# Damped T tensors for Gaussian multipoles: a sign error and its repair

## Premises

The charge clouds are rigid and interact by classical electrostatics. Formulas use $4\pi\varepsilon_0=1$; the factor is restored in the numbers.

A unit cloud of exponent $\alpha$ has density $g_\alpha(r)=(\alpha/\pi)^{3/2}e^{-\alpha r^2}$ and Fourier transform $e^{-k^2/4\alpha}$. Put cloud 1 (exponent $\alpha$) at $\mathbf r_1$ and cloud 2 (exponent $\beta$) at $\mathbf r_2$, with $\mathbf R=\mathbf r_2-\mathbf r_1$. The two transforms multiply to $e^{-k^2/4a^2}$, so the interaction energy is

$$B_0=\frac2\pi\int_0^\infty e^{-k^2/4a^2}\,\frac{\sin kR}{kR}\,dk=\frac{\operatorname{erf}(aR)}{R},\qquad a^2=\frac{\alpha\beta}{\alpha+\beta}.\tag{1}$$

The T tensors are the derivatives $T_{ij\dots}=\partial_i\partial_j\cdots B_0$ with respect to the Cartesian components of $\mathbf R$. Define

$$B_l=\left(-\frac1R\frac{d}{dR}\right)^lB_0,\qquad\text{so that}\qquad\partial_iB_l=-R_iB_{l+1}.\tag{2}$$

Repeated differentiation gives

$$\begin{aligned}T_i&=-R_iB_1,\\T_{ij}&=R_iR_jB_2-\delta_{ij}B_1,\\T_{ijk}&=-R_iR_jR_kB_3+(\delta_{ij}R_k+\delta_{ik}R_j+\delta_{jk}R_i)B_2.\end{aligned}\tag{3}$$

The operator in (2) turns $1/R$ into the point-multipole functions $P_l=(2l-1)!!/R^{2l+1}$, with $(-1)!!=1$. It turns $C_0=\operatorname{erfc}(aR)/R$ into functions $C_l$. Abbreviate

$$x=aR,\qquad G_l=\frac{(2a^2)^l}{a\sqrt\pi}\,e^{-x^2}.$$

Wanted: a recursion for $B_l$ at $R>0$.

## The wrong attempt

**This attempt is wrong.** A tilde marks its results.

**Line 1.** The erfc kernel obeys

$$C_l=\frac{(2l-1)C_{l-1}+G_l}{R^2}.$$

**Line 2.** "The clouds interact through erf instead of erfc, so change the starting function and keep the recursion":

$$\tilde B_0=\frac{\operatorname{erf}x}{R},\qquad\tilde B_l=\frac{(2l-1)\tilde B_{l-1}+G_l}{R^2}\qquad\text{(wrong)}.$$

**Line 3.** Two steps give

$$\tilde B_1=\frac{\operatorname{erf}x}{R^3}+\frac{2a\,e^{-x^2}}{\sqrt\pi R^2},\qquad\tilde B_2=\frac{3\operatorname{erf}x}{R^5}+\frac{2a(3+2x^2)e^{-x^2}}{\sqrt\pi R^4}\qquad\text{(wrong)},$$

and $\tilde T_{ij}=R_iR_j\tilde B_2-\delta_{ij}\tilde B_1$.

This tensor is symmetric and tends to the point-multipole tensor as $x\to\infty$. Neither check exposes the error.

## The symptom

**The trace has the wrong sign.** By (1), $B_0$ is also the potential of a single unit cloud of exponent $a^2$. Poisson's equation then demands

$$\sum_iT_{ii}=\nabla^2B_0=-4\pi g_{a^2}(R)=-\frac{4a^3}{\sqrt\pi}e^{-x^2}=-G_2.\tag{4}$$

The attempt gives

$$\sum_i\tilde T_{ii}=R^2\tilde B_2-3\tilde B_1=+G_2.$$

This describes a cloud of total charge $-1$, although the calculation began with $+1$.

**The force diverges at contact.** The radial force between two unit clouds is $RB_1$. Since $B_0$ is smooth and even in $R$, this force vanishes at $R=0$. Line 3 gives instead $R\tilde B_1\sim4a/(\sqrt\pi R)$ as $R\to0$: two singular terms that should cancel have been added.

## The faulty line

Line 1 is correct, as shown below, and line 3 follows from line 2. The fault is in **line 2**. The Gaussian term comes from differentiating the error function, and

$$\frac{d}{dx}\operatorname{erf}x=+\frac{2}{\sqrt\pi}e^{-x^2},\qquad\frac{d}{dx}\operatorname{erfc}x=-\frac{2}{\sqrt\pi}e^{-x^2}.$$

Switching kernels therefore reverses its sign. Equivalently, $\operatorname{erf}x+\operatorname{erfc}x=1$ requires $B_l+C_l=P_l$. The recursion $P_l=(2l-1)P_{l-1}/R^2$ has no Gaussian term, so those of $B_l$ and $C_l$ must cancel.

## The mended derivation

Treat the three kernels together through

$$I_l=\frac2{\sqrt\pi}\int_{t_1}^{t_2}(2t^2)^l\,e^{-t^2R^2}\,dt.\tag{5}$$

For $l=0$ the limits $(0,a)$, $(a,\infty)$ and $(0,\infty)$ give $B_0$, $C_0$ and $P_0$. Each application of $-R^{-1}d/dR$ brings down a factor $2t^2$, so the same limits give $B_l$, $C_l$ and $P_l$.

For $l\ge1$ start from

$$\frac{d}{dt}\left(t^{2l-1}e^{-t^2R^2}\right)=\left[(2l-1)t^{2l-2}-2R^2t^{2l}\right]e^{-t^2R^2}.$$

Multiply by $2^l/\sqrt\pi$ and integrate:

$$R^2I_l=(2l-1)I_{l-1}-\frac{2^l}{\sqrt\pi}\left[t^{2l-1}e^{-t^2R^2}\right]_{t_1}^{t_2}.$$

The bracketed function vanishes at $t=0$ and as $t\to\infty$. At $t=a$, with its prefactor, it equals $G_l$. For erfc, $a$ is the lower limit, which gives $+G_l$ and proves line 1. For erf, $a$ is the upper limit:

$$\boxed{B_l=\frac1{R^2}\left[(2l-1)B_{l-1}-\frac{(2a^2)^l}{a\sqrt\pi}\,e^{-a^2R^2}\right]}\tag{6}$$

Both $B_l$ and $P_l$ obey the differentiation rule (2). Hence the damped tensor of any rank follows from the point tensor, written as in (3), by replacing $(2l-1)!!/R^{2l+1}$ with $B_l$.

Three checks:

- **Trace.** Equation (6) at $l=2$ reads $R^2B_2-3B_1=-G_2$, which is (4).
- **Contact.** Equation (5) gives the finite value $B_l(0)=2^{l+1}a^{2l+1}/[(2l+1)\sqrt\pi]$, so $RB_1\to0$.
- **Bounds.** The integrand of (5) is positive, so $0<B_l<P_l$.

## Size of the error

### One pair of clouds

Define damping factors $\lambda_l=B_l/P_l$ and $\tilde\lambda_l=\tilde B_l/P_l$. Divide each recursion by $P_l$ and sum the steps:

$$\lambda_l=\operatorname{erf}x-S_l,\qquad\tilde\lambda_l=\operatorname{erf}x+S_l,\qquad S_l=\frac{e^{-x^2}}{\sqrt\pi}\sum_{n=1}^{l}\frac{2^nx^{2n-1}}{(2n-1)!!}.\tag{7}$$

The error is $\tilde B_l-B_l=2S_lP_l$. It vanishes for $l=0$. At fixed $x$, the error $2S_l$ in the damping factor grows with $l$.

### A Gaussian model of the H₂O dimer

All parameters are assumed, and the results are the model's.

- Each molecule has bond length $b$ = 0.96 Å and bond angle $\theta$ = 105°.
- Each H carries a cloud of charge $q$ = 0.3 $e$ and exponent 3 Å⁻².
- Each O carries a cloud of charge $-2q$ and exponent 1.5 Å⁻². It also carries a Gaussian dipole of the same exponent and size $\mu$ = 0.1 $e$ Å, directed along the bisector towards the H atoms.
- The donor has its O at the origin and its H atoms at $(0,0,b)$ and $b(\sin\theta,0,\cos\theta)$.
- The acceptor has its O at $(0,0,L)$, with $L$ = 2.9 Å. Its bisector is $\mathbf n=(-\sin\varphi,0,\cos\varphi)$, with $\varphi$ = 60°. Its H atoms are displaced from its O by $b[\mathbf n\cos(\theta/2)\pm\hat{\mathbf y}\sin(\theta/2)]$.

A site with charge $q_1$ and dipole $\boldsymbol\mu_1$ has density $(q_1+\boldsymbol\mu_1\cdot\nabla_{\mathbf r_1})\,g_\alpha(|\mathbf r-\mathbf r_1|)$. For site 1 on the donor and site 2 on the acceptor, with $\nabla$ acting on $\mathbf R$,

$$U_{12}=(q_1-\boldsymbol\mu_1\cdot\nabla)(q_2+\boldsymbol\mu_2\cdot\nabla)B_0=c_0B_0+c_1B_1+c_2B_2,$$

where (3) gives

$$\begin{aligned}c_0&=q_1q_2,\\c_1&=q_2\,\boldsymbol\mu_1\cdot\mathbf R-q_1\,\boldsymbol\mu_2\cdot\mathbf R+\boldsymbol\mu_1\cdot\boldsymbol\mu_2,\\c_2&=-(\boldsymbol\mu_1\cdot\mathbf R)(\boldsymbol\mu_2\cdot\mathbf R).\end{aligned}$$

The electrostatic energy $U$ is the sum over the nine intermolecular pairs, each with its own $a$. By (2), the axial force on the acceptor at fixed orientation is

$$F=-\frac{dU}{dL}=\sum_{\text{pairs}}\sum_{l=0}^2\left(c_lR_zB_{l+1}-\frac{\partial c_l}{\partial R_z}B_l\right).\tag{8}$$

Negative $F$ means attraction.

The hydrogen-bonded H···O pair has $R$ = 1.94 Å and $a$ = 1 Å⁻¹, so $x$ = 1.94. Equation (7) gives:

| $l$ | Correct $\lambda_l$ | Wrong $\tilde\lambda_l$ |
|---|---|---|
| 0 | 0.994 | 0.994 |
| 1 | 0.943 | 1.045 |
| 2 | 0.816 | 1.172 |
| 3 | 0.624 | 1.364 |

For $l=1,2,3$ the wrong factors exceed 1 and break the bound $B_l<P_l$. The slip has turned damping into enhancement.

The plot below shows the factors (7) for $l=1,2,3$ as functions of $x$, with the H···O pair marked at $x$ = 1.94. The correct $\lambda_l$ rise from 0 towards the point-multipole value 1 and stay below it, whereas the wrong $\tilde\lambda_l$ overshoot it, the more so the larger $l$ is. Both sets tend to 1 at large $x$, which is why the long-range limit does not expose the error.

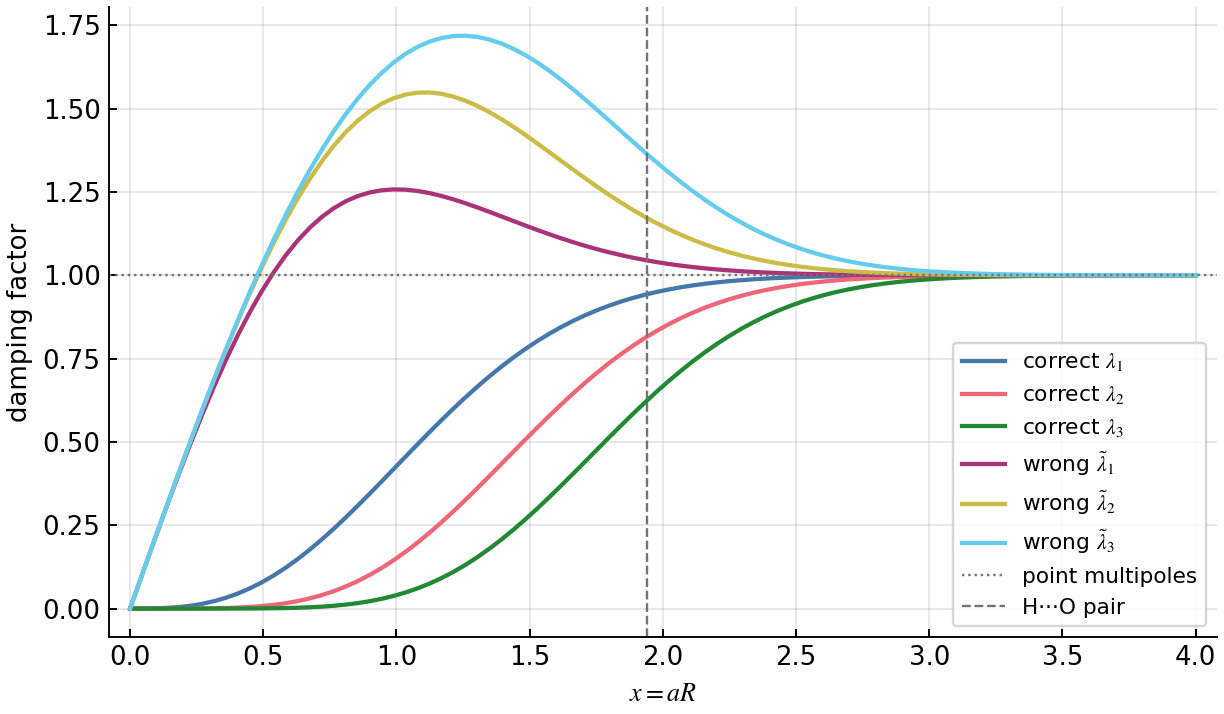

Summing over all pairs with $P_l$, $B_l$ or $\tilde B_l$ gives:

| Quantity | Point multipoles | Gaussian, correct | Gaussian, wrong |
|---|---|---|---|
| Charge–charge energy (kJ/mol) | -13.85 | -13.13 | -13.13 |
| Charge–dipole energy (kJ/mol) | -5.91 | -5.59 | -6.16 |
| Dipole–dipole energy (kJ/mol) | -0.74 | -0.72 | -0.75 |
| Total $U$ (kJ/mol) | -20.49 | -19.44 | -20.05 |
| Force from the sum in (8) (kJ mol⁻¹ Å⁻¹) | -24.9 | -19.9 | -29.0 |

The slip lowers the energy by 0.60 kJ/mol, or 3.1% of its magnitude. It overstates the attractive force from the sum in (8) by 45%. Relative to point multipoles, correct damping weakens the force from this sum, whereas the wrong recursion strengthens it.

The force suffers more because (8) raises each index by one. The charge–charge energy contains $B_0$ and is unaffected, but its force contains $B_1$ and supplies 67% of the force error.

Finally, the $\tilde B_l$ violate (2), so the wrong force is not the negative slope of the wrong energy. Direct differentiation gives $-d\tilde U/dL$ = -22.6 kJ mol⁻¹ Å⁻¹, against -29.0 kJ mol⁻¹ Å⁻¹ from the sum in (8). With the mended recursion (6), both routes give -19.9 kJ mol⁻¹ Å⁻¹.